The horizontal recurrence relation for a (dd| pair: a two-centre model

Conventions

Atomic units are used: lengths in bohr, Gaussian exponents in bohr⁻², integrals in the corresponding powers. All basis functions are real. A Cartesian Gaussian on centre A is

 a(r) = (x−A_x)^(a_x) (y−A_y)^(a_y) (z−A_z)^(a_z) E_A(r),
 E_A(r) = Σ_i c_i exp(−α_i |r−A|²).

The integer vector a = (a_x, a_y, a_z) gives the powers, and a_x + a_y + a_z = 2 for a d function. The coefficients c_i include whatever normalisation factors the d shell carries. Centre B has its own vector b and radial factor E_B. The electron-repulsion integral is

 (ab|cd) = ∫∫ a(r₁) b(r₁) |r₁−r₂|⁻¹ c(r₂) d(r₂) d³r₁ d³r₂.

The symbol (a,b| means the same integral with an unspecified, fixed ket. The vector 1_i has a one in direction i and zeros elsewhere, and Δ = A − B. While the powers change, E_A and E_B stay fixed. Thus (a+1_i, b| is built with the exponents and coefficients of the original d shells.

The general relation

For each direction i,

 (r−B)_i = (r−A)_i + Δ_i.

Multiply this identity by the pair product a(r₁)b(r₁). The left side raises the power on B. The first term on the right raises the power on A, and the second leaves both powers unchanged. Integration with the fixed ket gives

 (a, b+1_i| = (a+1_i, b| + Δ_i (a, b|.

This is the horizontal recurrence relation. No exponent appears in its coefficients, so it holds for contracted functions as it does for primitives.

Repeated use removes all powers from B. For one direction, with the powers in the other two held fixed, the result is

 (a,b| = Σ_{k=0}^{b} C(b,k) Δ^(b−k) (a+k,0|,

where C(b,k) is the binomial coefficient and Δ⁰ = 1 also for Δ = 0. The formula is true for b = 0. Suppose that it is true for some b and every a. The recurrence then gives (a+k,0| in (a,b+1| the coefficient

 Δ^(b+1−k) [C(b,k−1) + C(b,k)] = Δ^(b+1−k) C(b+1,k),

by Pascal's rule, with C(b,−1) = C(b,b+1) = 0. This proves the formula by induction. In three dimensions the coefficient is the product of the three one-directional coefficients, and the sum runs over k_x, k_y and k_z.

For two functions with the power z² the closed form has three terms:

 (2,2| = (4,0| + 2Δ (3,0| + Δ² (2,0|.

The smallest model

Consider a model of the (dd| pair in Cu₂ with one primitive z² Gaussian on each centre. The centres lie on the z axis at A = +h and B = −h, so Δ = 2h. Both functions have the exponent α. The ket is the product of two s Gaussians at the midpoint, with total exponent q and unit coefficients. The midpoint is the origin.

The product of the two bra exponentials is

 exp(−α|r−A|² − α|r−B|²) = exp(−2αh²) exp(−pr²), p = 2α.

The ket density exp(−qr²) is spherical. Summing the contributions of its shells inside and outside radius r gives its potential:

 V(r) = (4π/r) ∫₀^r s² exp(−qs²) ds + 4π ∫_r^∞ s exp(−qs²) ds
   = (π/q)^(3/2) erf(√q r)/r.

The remaining integrals over r₁ contain

 J_n = ∫₀^∞ r^(n+1) exp(−pr²) erf(√q r) dr.

Integration by parts gives J₀, and differentiation with respect to p gives the next two even members:

 J₀ = √q / [2p√(p+q)], J₂ = −dJ₀/dp, J₄ = d²J₀/dp².

The integral without any powers is therefore

 S = (0,0|ss) = exp(−2αh²) · 2π^(5/2) / [pq√(p+q)].

Write [a,b] = (a,b|ss)/S, and let ⟨ ⟩ denote the average over r₁ with weight exp(−pr²)V(r). The weight is spherical, so odd powers of z average to zero. For even n the angular average of zⁿ is rⁿ/(n+1), which gives ⟨zⁿ⟩ = J_n/[(n+1)J₀]. Hence

 μ₂ = ⟨z²⟩ = (3p+2q) / [6p(p+q)],
 μ₄ = ⟨z⁴⟩ = (15p²+20pq+8q²) / [20p²(p+q)²].

Direct evaluation

On the two centres the powers are (z−h)² and (z+h)². Their product is (z²−h²)², so

 [2,2] = μ₄ − 2h²μ₂ + h⁴.

This result uses no recurrence.

Evaluation by transfer

The integrals with all powers on A are averages of (z−h)ⁿ:

 [2,0] = μ₂ + h²,
 [3,0] = −3hμ₂ − h³,
 [4,0] = μ₄ + 6h²μ₂ + h⁴.

The first transfer, with Δ = 2h, gives

 [2,1] = [3,0] + 2h[2,0] = −hμ₂ + h³,
 [3,1] = [4,0] + 2h[3,0] = μ₄ − h⁴.

The second transfer gives

 [2,2] = [3,1] + 2h[2,1] = μ₄ − 2h²μ₂ + h⁴,

which is the direct result. The closed form reaches it in one step. The coefficients of h²μ₂ add to 6 − 12 + 4 = −2, and those of h⁴ add to 1 − 4 + 4 = 1.

Numbers

Take an assumed separation Δ = 4 bohr, an assumed d exponent α = 0.5 bohr⁻² and an assumed total ket exponent q = 1.5 bohr⁻². These values define the model, and the results below belong to it. The moments are μ₂ = 0.4000 bohr² and μ₄ = 0.5040 bohr⁴. The three contributions to [2,2], in bohr⁴, are

 [4,0] = 26.104
 2Δ[3,0] = −83.200
 Δ²[2,0] = 70.400
 sum = 13.304

The direct formula gives [2,2] = 13.304 bohr⁴. With S = 0.2702 in atomic units, the unnormalised integral is (2,2|ss) = 3.595 in atomic units. A two-dimensional quadrature of the original pair product with V(r) reproduces this value.

Each contribution is larger in magnitude than the sum. The cancellation is measured by the ratio

 Q = {[4,0] + 2Δ|[3,0]| + Δ²[2,0]} / [2,2]
  = (μ₄ + 22h²μ₂ + 9h⁴) / (μ₄ − 2h²μ₂ + h⁴).

Here Q = 13.5. As h grows at fixed p and q, Q tends to 9. Because [3,0] is negative, the numerator is also what the closed form would give if Δ were replaced by B − A. Using the wrong sign of Δ in the closed form therefore multiplies the result by Q.

The plot below shows Q against the separation Δ, with α = 0.5 bohr⁻² and q = 1.5 bohr⁻² held fixed. The ratio starts at 1 for coincident centres, rises to a maximum near Δ = 1.9 bohr and then falls towards 9 from above.

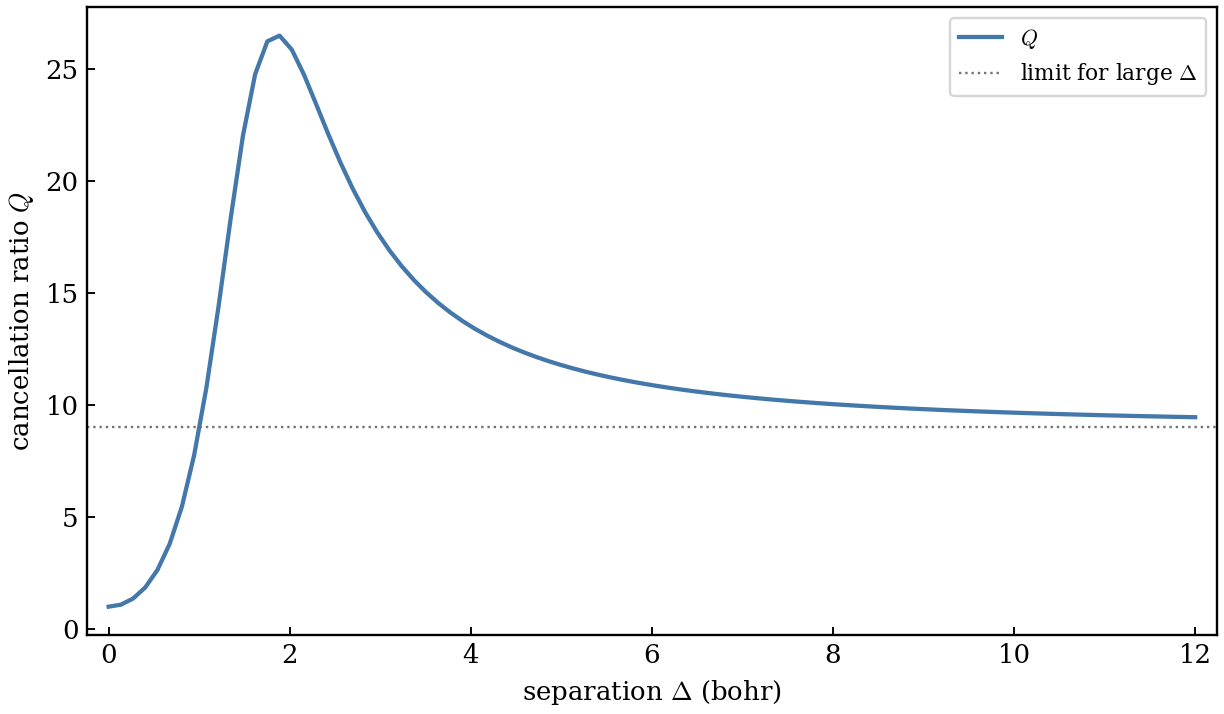

A contracted pair

Now give both centres the same two-term radial factor,

 E(r) = c₁ exp(−α₁r²) + c₂ exp(−α₂r²),

where r is the distance from the respective centre. The first exponent is α₁ = α. The other parameters are assumed: α₂ = 0.9 bohr⁻², c₁ = 0.7 and c₂ = 0.5. The separation and the ket are unchanged. The bra contains four primitive pairs, and the mixed pairs are not centred at the midpoint.

With w = cos θ, the distances from the centres satisfy

 r_A² = r² − 2rhw + h², r_B² = r² + 2rhw + h².

The contracted integrals are

 (a,b|ss) = 2π ∫₀^∞ dr r² V(r) ∫₋₁¹ dw (rw−h)^a (rw+h)^b E(r_A) E(r_B).

Separate quadratures give, in atomic units,

 (4,0|ss) = 4.5841
 (3,0|ss) = −1.8051
 (2,0|ss) = 0.75627

The closed form combines them into (2,2|ss) = 2.2436. Direct quadrature of the contracted d pair gives 2.2436. One transfer has replaced four transfers for the separate primitive pairs.

The auxiliary integrals must retain the coefficients of the d shell. Suppose instead that each primitive were renormalised when its power rises from z² to z³. If N_l normalises z^l exp(−αr²), then

 N₃/N₂ = 2√(α/5).

This factor depends on α. For unequal exponents it changes the relative weights inside the contraction and cannot be removed by one common factor. The recurrence then relates integrals over different radial functions, and its premise is lost.

Comparison with the general statement

The model fixes a spherical ket and places both centres on one axis. The transfer itself uses neither of these choices. For any fixed ket with convergent integrals, the general proof requires the identity for (r−B)_i and unchanged radial factors.

The axis also shows how the three directions combine. Here Δ_x = Δ_y = 0, so powers of x and y move from B to A without an extra term. For an xz function on each centre,

 (xz,xz| = (x²z²,0| + Δ (x²z,0|,

where the powers of z on the right are measured from A. In the primitive model the angular average of x²z² is r⁴/15, so ⟨x²z²⟩ = μ₄/3. The two terms on the right, divided by S, are

 μ₄/3 + h²μ₂ and 2h(−hμ₂).

Their sum is μ₄/3 − h²μ₂ = −1.432 bohr⁴. Direct averaging of x²(z−h)(z+h) gives the same expression.

For the whole Cartesian shell pair, the powers left on A have total degree 2, 3 or 4. A shell of degree l has (l+1)(l+2)/2 components. For each ket component, the 36 integrals of the (dd| block therefore follow from 31 integrals of the types (ds|, (fs| and (gs|. The coefficients contain the binomial numbers and the components of A − B, and the same coefficients serve every ket and every contraction.